LINEAR-PARABOLIC AGEING OF A DECOMPOSING PHOSPHATE SOURCE WAFER

QUESTION

A plane silicon pyrophosphate source faces a parallel silicon wafer at 950 °C. The source releases P₂O₅ vapour and leaves a porous depleted skin of thickness x, which grows with time t. The vapour diffuses through the skin, crosses a gap of width L and is absorbed by the wafer.

(a) Find the flux delivered when the skin has thickness x.
(b) Derive the law that connects x and t.
(c) Solve it for x(t) and for the flux J(t), and find the early and late limits.
(d) Find the time an aged source needs to deliver a prescribed dose.
(e) Bound the error in x(t) made by treating the vapour profile as steady.
(f) Evaluate the results for a model source.

PREMISES AND CONVENTIONS

Geometry. All quantities depend on one coordinate z, which points from the source to the wafer. The original source surface is z = 0 and the wafer surface is z = L. The decomposition front lies at z = −x(t), with x(0) = 0. The solid skeleton keeps its outer dimensions, so the surface z = 0 stays in place. Temperature is uniform and constant.

Release. The source decomposes by

  SiP₂O₇(solid) → SiO₂(solid) + P₂O₅(vapour).

Both sides contain one Si, two P and seven O atoms. The fresh source holds n0 releasable P₂O₅ molecules per unit of total volume. All of them are released where the front passes, and none are released ahead of it. The unreacted core holds no vapour.

Equilibrium at the front. The two solids are pure phases in local equilibrium with the vapour, which is taken as ideal and made of P₂O₅ molecules. At fixed temperature and total pressure, the activities of the solids are fixed. The law of mass action then fixes the vapour concentration at the front. Call it c_eq.

Transport. Let c be the number of vapour molecules per unit volume of gas, and J the number crossing unit total area per unit time towards the wafer. In the skin J = −D_e dc/dz. The effective diffusivity D_e refers to total area, so it already contains the pore fraction and the winding of the pores. In the gap J = −D_g dc/dz.

The gap formula neglects the drift of the gas mixture. If the carrier gas is at rest and the vapour has mole fraction X, the drift adds XJ to the diffusive flux. Hence J = −D_g (dc/dz)/(1 − X), and the premise replaces 1 − X by 1.

Boundaries. At z = 0, c and J are continuous. The wafer absorbs every arriving molecule and holds c(L) = 0. The skin has not reached the back of the source.

Steady profile. In parts (a) to (d) the change in the amount of vapour stored in the pores and the gap is neglected. Part (e) removes this premise for the motion of the front.

SOLUTION

(a) Flux through the skin and the gap

Without a change in storage, conservation of molecules gives dJ/dz = 0 in each region. Since J is also continuous at z = 0, the same J passes through the skin and the gap.

Each region has a constant diffusivity, so a constant J requires a constant slope dc/dz. The profile consists of two straight lines. Let c_s be the concentration at z = 0. Then

  J = D_e (c_eq − c_s)/x,
  J = D_g c_s/L.

Solve each equation for its concentration difference:

  c_eq − c_s = J x/D_e,
  c_s = J L/D_g.

Addition removes c_s:

  c_eq = J (x/D_e + L/D_g).

The delivered flux is therefore

  J = c_eq/(x/D_e + L/D_g).   (1)

The terms x/D_e and L/D_g are diffusion resistances in series. Putting (1) into c_s = J L/D_g gives the surface concentration

  c_s = c_eq D_e L/(D_e L + D_g x).

It equals c_eq for x = 0 and falls as the skin grows. The concentration drop thus moves from the gap into the skin.

(b) Law of skin growth

While the front advances by dx, it releases n0 dx molecules per unit area. With storage neglected, all of them reach the wafer during dt:

  n0 dx = J dt.   (2)

Insert (1) and separate the variables:

  (x/D_e + L/D_g) dx = (c_eq/n0) dt.

Integrate the left side from 0 to x and the right side from 0 to t:

  x²/(2D_e) + x L/D_g = c_eq t/n0.   (3)

This is the linear-parabolic law. The linear term comes from the constant resistance of the gap. The quadratic term comes from the resistance of the skin, which grows in proportion to x.

(c) Skin thickness and flux as functions of time

Define the skin thickness whose resistance equals that of the gap,

  x* = D_e L/D_g,

the flux of the fresh source,

  J0 = D_g c_eq/L,

and the time a constant flux J0 would need to deplete the thickness x*,

  t* = n0 x*/J0 = n0 D_e L²/(D_g² c_eq).

Multiply (3) by D_g/L. The first term becomes x²/(2x*), the second becomes x, and the right side becomes J0 t/n0:

  x²/(2x*) + x = J0 t/n0.

Divide by x* and write ξ = x/x* and τ = t/t*:

  ξ²/2 + ξ = τ.

Completing the square gives (1 + ξ)² = 1 + 2τ. Since ξ ≥ 0, the positive root applies:

  x = x* [√(1 + 2t/t*) − 1].   (4)

Equation (1) can be written J = J0/(1 + x/x*). With (4) it becomes

  J = J0/√(1 + 2t/t*).   (5)

Early limit. For τ → 0, √(1 + 2τ) = 1 + τ + O(τ²). Hence

  x → J0 t/n0,
  J = J0 [1 − t/t* + O(t²/t*²)].

The flux is constant to leading order, with the value J0. Its first correction is linear in time.

Late limit. For τ → ∞, the 1 under the root drops out against 2τ, and the subtracted 1 in (4) drops out against the root. With the definitions inserted,

  x → √(2 D_e c_eq t/n0),
  J → √(n0 D_e c_eq/(2t)).

The late flux falls as t^(−1/2). Its leading term does not contain L or D_g, because the resistance of the skin then exceeds that of the gap without bound.

The passage between the limits follows from the logarithmic slope of (5):

  d(ln J)/d(ln t) = −τ/(1 + 2τ).

It runs continuously from 0 to −1/2. The flux has fallen to J0/2 when 1 + 2τ = 4, that is, at t = 3t*/2. At that time x = x*, so skin and gap have equal resistances.

The full flux (5) is compared with its leading early and late limits, all in units of J0 and plotted against t/t*. It lies below both limits and passes smoothly from one to the other. The limits cross at t = t*/2, where the full flux is J0/√2.

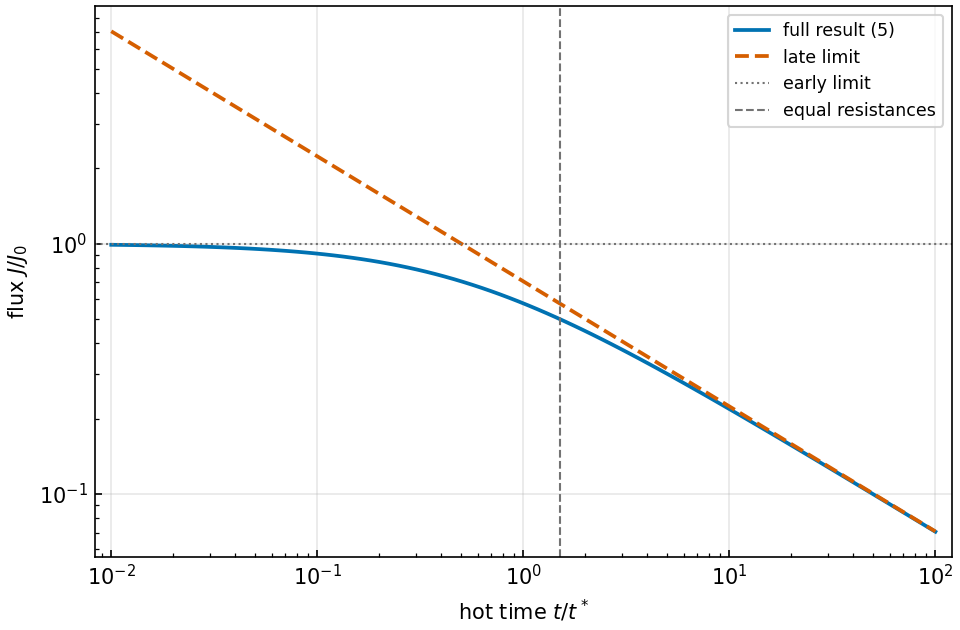

A straight-line form follows by squaring the reciprocal of (5). Since 2/(J0² t*) = 2/(n0 D_e c_eq),

  1/J² = 1/J0² + 2t/(n0 D_e c_eq).   (6)

Within the model, a plot of 1/J² against accumulated hot time is a straight line. Its intercept gives J0 and its slope gives the product n0 D_e c_eq.

(d) Time for a prescribed dose

Let Q be the number of P₂O₅ molecules to be delivered per unit area. Each contains two P atoms, so the phosphorus dose delivered is 2Q. Suppose the skin has thickness x when the run begins. By (2), the skin grows by Q/n0 during the run.

Apply (3) at the end and at the beginning, and subtract:

  c_eq Δt/n0 = [(x + Q/n0)² − x²]/(2D_e) + (Q/n0) L/D_g.

The bracket equals 2xQ/n0 + Q²/n0². Multiplication by n0/c_eq gives

  Δt = (Q/c_eq) (x/D_e + L/D_g) + Q²/(2 n0 D_e c_eq).   (7)

The first term is Q divided by the flux at the start of the run. The second term accounts for the fall of the flux during the run. For a fixed dose, the required time rises linearly with the initial skin thickness. Relative to a fresh source, the additional time is Q x/(D_e c_eq).

(e) Bound on the error of the steady profile

Now restore storage. Let φ be the pore fraction of the skin, with 0 < φ ≤ 1. Conservation of vapour gives

  φ ∂c/∂t = ∂/∂z (D_e ∂c/∂z) in the skin,
  ∂c/∂t = ∂/∂z (D_g ∂c/∂z) in the gap.

Let J_f be the flux leaving the front into the skin. Part of the released vapour fills the pore volume created by the advance, so

  n0 dx/dt = J_f + φ c_eq dx/dt.   (8)

Define the resistance between a point z and the wafer:

  R(z) = (L − z)/D_g in the gap,
  R(z) = L/D_g − z/D_e in the skin.

R is continuous, vanishes at the wafer and equals R_f = x/D_e + L/D_g at the front. With D denoting the local diffusivity, D dR/dz = −1 in both regions.

Let s be φ in the skin and 1 in the gap, and form the weighted storage

  W(t) = ∫ s R c dz, taken from −x to L.

Differentiate W. The lower limit moves by −dx, which adds the term φ R_f c_eq dx/dt. In the remaining integral, the diffusion equations replace s ∂c/∂t:

  dW/dt = φ R_f c_eq dx/dt + ∫ R ∂/∂z(D ∂c/∂z) dz.

Integrate by parts. The contributions at z = 0 cancel because R and the flux are continuous. At the wafer R = 0, and at the front −D_e ∂c/∂z = J_f. The boundary term is therefore R_f J_f. The remaining integral is

  −∫ (dR/dz) D (∂c/∂z) dz = ∫ (∂c/∂z) dz = c(L) − c(−x) = −c_eq.

Hence

  dW/dt = R_f (J_f + φ c_eq dx/dt) − c_eq = n0 R_f dx/dt − c_eq,

where the last step uses (8). Write G(x) = x²/(2D_e) + xL/D_g, the left side of (3). Its time derivative is R_f dx/dt. Let the gap contain no P₂O₅ at t = 0, so that W(0) = 0. Integration gives

  n0 G(x) = c_eq t + W(t).   (9)

This identity does not use the steady-profile premise. It differs from (3) by the term W.

The concentration is 0 at the wafer, c_eq at the front and 0 in the gap at the start. The maximum principle for linear diffusion, with c and J continuous at z = 0, gives 0 ≤ c ≤ c_eq. The integral of R over the skin is G(x), and its integral over the gap is L²/(2D_g). Therefore

  0 ≤ W ≤ c_eq [φ G(x) + L²/(2D_g)].

Insert this into (9). For φ c_eq < n0,

  c_eq t/n0 ≤ G(x) ≤ (c_eq/n0) [t + L²/(2D_g)]/(1 − φ c_eq/n0).   (10)

Law (3) is the lower bound. Replacing φ by 1 can raise the upper bound but cannot lower it. For c_eq < n0, the ratio of the upper bound to the lower one is then at most 1 + δ, with

  δ = [1 + L²/(2D_g t)]/(1 − c_eq/n0) − 1.   (11)

The same δ bounds the relative error of x. For any k ≥ 1, G(kx) ≥ k G(x), because G is a sum of a linear and a quadratic term with positive coefficients. The thickness with storage therefore lies between the value x from (4) and (1 + δ)x.

(f) Numerical illustration

The gap is 2 mm wide, and the source has a releasable depth of 1 mm facing the wafer. It has been hot for 100 hours at 950 °C. The carrier gas is at a pressure of 10⁵ Pa. The following parameters are assumed for a model pyrophosphate source:

  n0 = 5 × 10²¹ cm⁻³
  c_eq = 10¹⁴ cm⁻³
  D_g = 1 cm²/s
  D_e = 0.01 cm²/s

The results belong to this model.

Dilution. The ideal gas law gives the largest vapour mole fraction, X = c_eq k_B T/p = 1.7 × 10⁻⁵, where T is the absolute temperature and p is the carrier pressure. This is below one part in ten thousand, so replacing 1 − X by 1 in the gap changes that factor by less than this amount.

Scales. The definitions in (c) give

  x* = 0.0200 mm
  J0 = 5.00 × 10¹⁴ cm⁻² s⁻¹
  t* = 5.56 hours

The flux has halved after 3t*/2 = 8.33 hours.

Aged source. The hot time corresponds to τ = 18. Equations (4) and (5) give

  x = 0.102 mm
  J = 8.22 × 10¹³ cm⁻² s⁻¹
  J/J0 = 0.164

The skin is thinner than the releasable depth, as the premises require. The logarithmic slope of the flux is −0.486, compared with the late limit of −1/2.

Error bound. Equation (11) gives δ = 7.6 × 10⁻⁸. Storage therefore changes the calculated skin thickness by less than one part in a million.

Run time. Let the next run have to deliver Q = 10¹⁸ cm⁻² of P₂O₅ molecules. Equation (7) gives

  fresh source, x = 0: Δt = 35 minutes
  aged source: Δt = 204 minutes

The aged source needs 5.84 times as long to deliver the same dose.